# Composition relaxation of a rod-fed alloy source

An electron beam keeps a pool of molten nickel with a little chromium evaporating, while a rod of the same alloy is pushed in from below. What are the chromium fractions of the pool and of the vapour after a long run, and how fast are they reached?

## The model

All fractions are mole fractions, and all amounts count nickel and chromium together.

- The pool is well mixed and holds a constant amount $N$. Its chromium fraction is $x(t)$.
- The rod enters at the molar rate $F$ with chromium fraction $x_f$, and all of it melts into the pool.
- Vapour leaves and does not return. Its chromium fraction is $y = Kx$, with a fixed enrichment $K$.
- The pool is first melted from the same rod, so $x(0) = x_f$.

Since $N$ is constant, the total evaporation rate equals the feed rate $F$.

The numbers describe a model source. The feed has 1 mole percent chromium, the pool holds 0.5 mol, and the rod supplies 2 × 10⁻⁴ mol/s. The enrichment is assumed to be $K =$ 4.

**Pause and predict.** After a long run, is the chromium fraction of the pool above, equal to or below that of the rod? Write down your answer before reading on.

## An attempt that is wrong

**The argument in this box is wrong. Look for the line that breaks it.**

> 1. The rod brings in chromium at the rate $F x_f$.
> 2. Material leaves the pool at the total rate $F$, so chromium leaves at the rate $F x$.
> 3. The balance is therefore $N\,\dfrac{dx}{dt} = F(x_f - x)$.
> 4. The steady pool has the composition of the feed, $x = x_f$, and any deviation decays with the time $N/F$.
> 5. The pool starts at $x_f$, so it stays there, and the vapour keeps the fraction $K x_f$.
>
> **Wrong answer:** pool at 1 mole percent chromium, vapour at 4 mole percent, relaxation time 2500 s.

## The symptom

**Pause and predict.** Take the wrong answer at its word and count the chromium atoms. How much enters per second, and how much leaves?

The rod supplies $F x_f$. Vapour of fraction $K x_f$, leaving at the total rate $F$, carries away $F K x_f$. For $K > 1$ the loss exceeds the supply by

$$F(K-1)x_f .$$

The pool contains $N x_f$ of chromium at the start. At this rate of excess loss, the whole stock would be gone after

$$t_{\text{empty}} = \frac{N x_f}{F(K-1)x_f} = \frac{N}{F(K-1)},$$

which is 833 s for the model source. Yet the attempt claims that the stock has not changed at all by then. The claim contradicts the conservation of chromium.

## The faulty line

It is line 2. The total rate $F$ is right, but the material that leaves is vapour, and its chromium fraction is $Kx$. The term $Fx$ would describe liquid drained from the pool. Line 5 does use the enrichment, too late for it to act on the balance.

**Pause and predict.** Replace the faulty term. Which fraction must now equal $x_f$ in the steady state: that of the pool or that of the vapour?

## The mended derivation

Chromium enters at $F x_f$ and leaves at $F y = F K x$. With constant $N$,

$$N\frac{dx}{dt} = F x_f - F K x .$$

In the steady state the right-hand side vanishes, so

$$x_\infty = \frac{x_f}{K}, \qquad y_\infty = K x_\infty = x_f .$$

The vapour takes on the feed composition. The pool settles where its chromium fraction, multiplied by $K$, gives that of the feed.

For the approach to this state, let $u = x - x_f/K$. The constant terms cancel:

$$\frac{du}{dt} = -\frac{FK}{N}\,u .$$

Hence $u$ decays exponentially, and for any starting fraction $x(0)$

$$x(t) = \frac{x_f}{K} + \left[x(0) - \frac{x_f}{K}\right]e^{-t/\tau}, \qquad \tau = \frac{N}{FK}.$$

For a pool melted from the rod, $x(0) = x_f$, and multiplication by $K$ gives the vapour fraction

$$y(t) = x_f\left[1 + (K-1)\,e^{-t/\tau}\right].$$

It starts at $K x_f$ and tends to $x_f$.

**Pause and predict.** For $K > 1$ the early vapour carries more chromium than the rod supplies. Where does the surplus come from, and how large is it in total?

Integrate the surplus over the whole run:

$$\int_0^\infty F\,(y - x_f)\,dt = F x_f (K-1)\,\tau = N\left(x_f - \frac{x_f}{K}\right).$$

The right-hand side is the drop in the pool's chromium stock. The surplus comes from the pool, and the account closes. For the model source it amounts to 0.00375 mol.

## The size of the error

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Steady pool, mole percent Cr | 1 | 0.250 |
| Steady vapour, mole percent Cr | 4 | 1 |
| Relaxation time, s | 2500 | 625 |

Each wrong entry is too large by the factor $K =$ 4. In the vapour, the error finally reaches 3 percentage points of chromium.

The error in the vapour is not there from the start. At $t = 0$ both descriptions give $K x_f$. After one relaxation time the mended vapour fraction is 2.10 mole percent, while the wrong attempt still gives 4 mole percent.

These values follow from the assumed $K$ and belong to the model source.

The chromium fraction of the vapour and of the pool is plotted against time for a pool melted from the rod, with $K =$ 4, $x_f =$ 1 mole percent, $N =$ 0.5 mol and $F =$ 2 × 10⁻⁴ mol/s. The mended vapour curve leaves the constant value of the wrong attempt at once and falls towards the feed composition. The pool starts at the feed composition and falls below it.

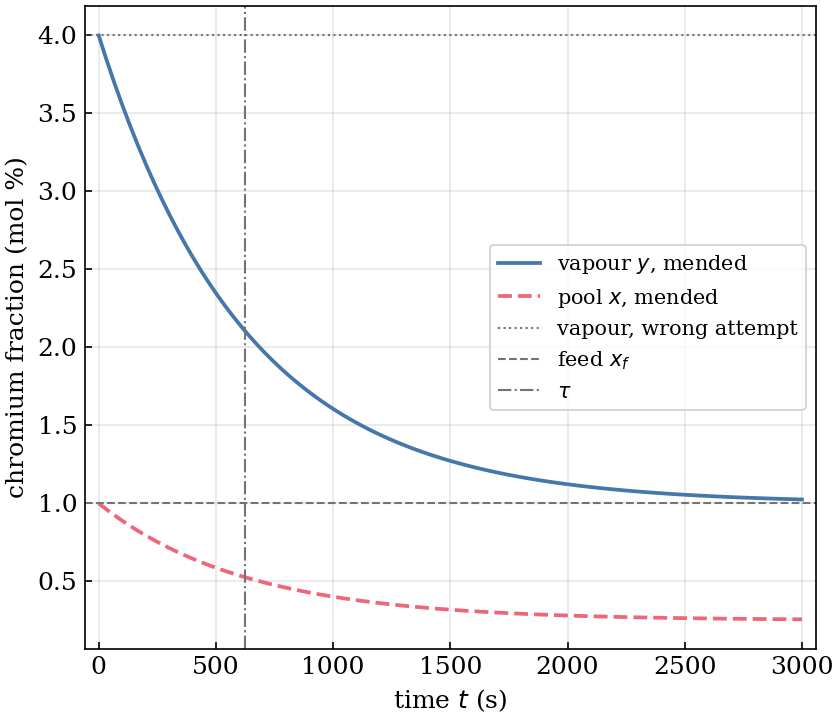

## Using the result

**Pause and predict.** A shutter is to stay closed until the vapour fraction exceeds $x_f$ by no more than a relative tolerance $\delta$. Does the waiting time depend on $x_f$?

Set $y = x_f(1+\delta)$. The factor $x_f$ cancels, leaving $(K-1)e^{-t/\tau} = \delta$. For $K - 1 > \delta > 0$,

$$t_\delta = \tau \ln\frac{K-1}{\delta}.$$

The waiting time does not depend on $x_f$. With a tolerance of 5 %, it is 2560 s for the model source.

**Pause and predict.** Which starting pool would make the wait unnecessary?

The transient is proportional to $x(0) - x_f/K$. It vanishes if the pool is charged with the chromium fraction $x_f/K$, here 0.250 mole percent. The vapour then has the feed composition from the start.

**One last prediction.** What changes for a solute with $K < 1$?

The balance is the same. The steady pool fraction $x_f/K$ now lies above $x_f$, and $\tau$ is longer than $N/F$. Since a mole fraction cannot exceed 1, this steady state requires $x_f \le K$. For $K = 1$ the pool does settle at the feed composition, because $Fx$ and $FKx$ are then the same term.